\section{Limits and scaling of numerical diffusion in Euler size classes}

\subsection{Premises and dimensional analysis}

Euler size classes have fixed width $\Delta R$, and class $i$ holds $n_i$ particles. Without nucleation the size distribution $n(R,t)$ obeys
\begin{equation}
\frac{\partial n}{\partial t}+\frac{\partial (vn)}{\partial R}=0 ,\qquad v=\frac{dR}{dt}.
\end{equation}
For dissolution take $v=-|v|$, independent of $R$ and $t$, and let no content reach $R=0$. With $C=|v|\Delta t/\Delta R$ and $0<C\le 1$, the explicit first-order upwind step is
\begin{equation}
n_i^{k+1}=(1-C)\,n_i^{k}+C\,n_{i+1}^{k}.
\end{equation}
Each step moves a fraction $C$ down by one class. After $k=t/\Delta t$ steps the displacement is $-\Delta R$ times a binomial variable. Its mean is $-|v|t$, as in the continuity equation, but its variance is $kC(1-C)\Delta R^2$. Equating this to $2D_{\rm num}t$ gives
\begin{equation}
D_{\rm num}=\tfrac12|v|\,\Delta R\,(1-C).
\end{equation}
Dimensional analysis gives $D_{\rm num}=|v|\Delta R\,g(C)$, since $|v|$, $\Delta R$ and $\Delta t$ form one dimensionless group; here $g=(1-C)/2$.

\subsection{Speed, class width and time step}

Small $|v|$, small $\Delta t$ or large $\Delta R$, the other two being fixed, means $C\to0$:
\begin{equation}
D_{\rm num}=\tfrac12|v|\Delta R-\tfrac12 v^2\Delta t .
\end{equation}
The second term is the correction. At the opposite end, $\varepsilon=1-C\to0$ and
\begin{equation}
D_{\rm num}=\frac{\Delta R^2}{2\Delta t}\,(\varepsilon-\varepsilon^2),
\end{equation}
which vanishes at $C=1$, where every step is a shift by one class. The crossover is $C=1/2$. At fixed $\Delta R$ and $\Delta t$ it is also the maximum over $|v|$, equal to $\Delta R^2/(8\Delta t)$.

$D_{\rm num}$ is plotted against $|v|$ for $\Delta R=0.2$ nm and $\Delta t=0.4$ s, together with the leading term of the nearer limit, $|v|\Delta R/2$ below $C=1/2$ and $\Delta R^2\varepsilon/(2\Delta t)$ above it. The leading terms approach the full result towards both ends of the range and lie farthest above it at the crossover, where they give twice its maximum.

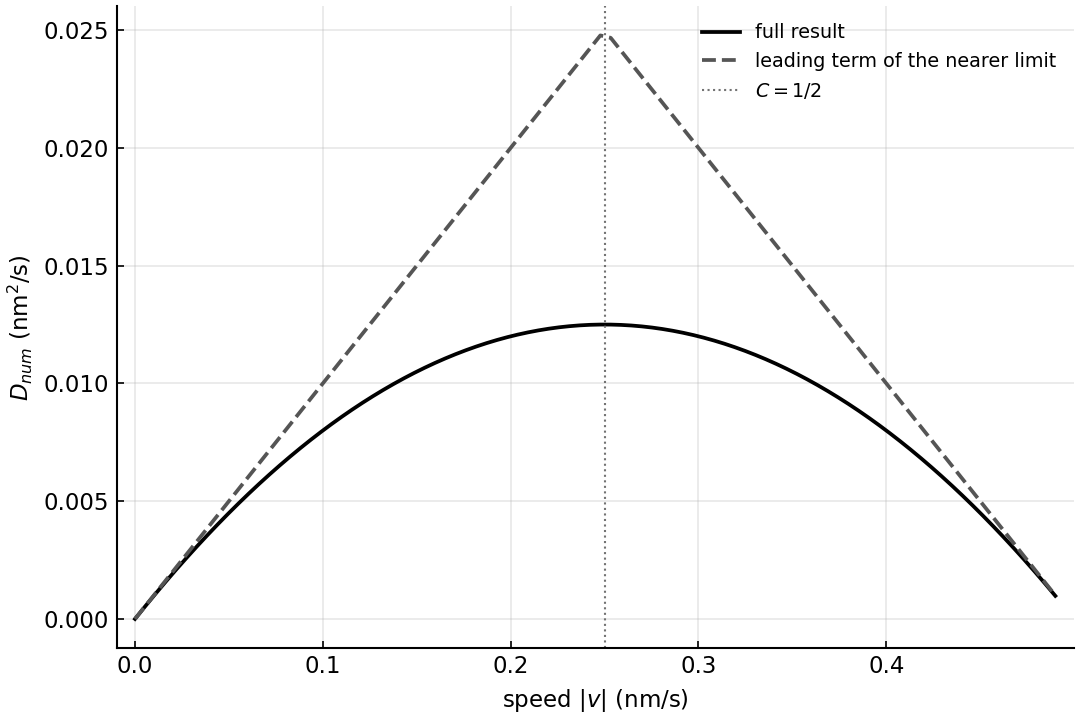

\subsection{Time and initial width}

The displacement is independent of the starting class, so variances add. For initial standard deviation $s_0$,
\begin{equation}
s=s_0\sqrt{1+b},\qquad b=\frac{2D_{\rm num}t}{s_0^2}.
\end{equation}
Short times or large $s_0$ give $s\simeq s_0(1+b/2)$; long times or small $s_0$ give $s\simeq s_0(\sqrt b+1/(2\sqrt b))$. For $C<1$ the crossover $b=1$ lies at
\begin{equation}
t_\times=\frac{s_0^2}{2D_{\rm num}},\qquad
\Delta R_\times=|v|\Delta t+\frac{s_0^2}{|v|t},
\end{equation}
the second at fixed $\Delta t$ and $t$.

The displacement has skewness $-(1-2C)/\sqrt{kC(1-C)}$. At fixed $C<1$ it vanishes as $k\to\infty$, where the binomial law becomes Gaussian.

\subsection{Upper edge and Lagrange classes}

For diffusion-controlled ripening let $v=(A/R)(1/R^*-1/R)$ with $A>0$, and prescribe the Lifshitz--Slyozov--Wagner law $dR^{*3}/dt=A\,(2/3)^2$. The distribution of that theory ends at $R_e=3R^*/2$, and
\begin{equation}
\frac{dR_e}{dt}=\frac{2A}{9R^{*2}}=v(R_e).
\end{equation}
Upwind transport passes a positive fraction of the highest occupied class up by one class per step. If $v(R_e)\Delta t<\Delta R$ initially, the edge rises by less than $\Delta R$ per step, and ever more slowly. A spurious tail therefore forms beyond $3R^*/2$.

Lagrange classes keep their numbers while their radii follow $dR_i/dt=v$. Uniform $v$ leaves their variance unchanged. In ripening, exactly integrated radii cannot cross $R_e$, itself such a path.

\subsection{Numbers for a model wiring metal}

Consider a model aluminium line whose silicon precipitates dissolve on reheating. Assumed are $|v|=0.1$ nm/s, $s_0=1$ nm and initial radii above 40 nm. The run uses $\Delta R=0.2$ nm, $\Delta t=0.4$ s and $t=40$ s.

Then $C=0.200$ and $D_{\rm num}=0.00800$ nm$^2$/s. The added variance is 0.640 nm$^2$, which widens the distribution to $s=1.28$ nm; Lagrange classes keep 1 nm. The skewness of the displacement is −0.150. The crossovers are $t_\times=62.5$ s and $\Delta R_\times=0.290$ nm.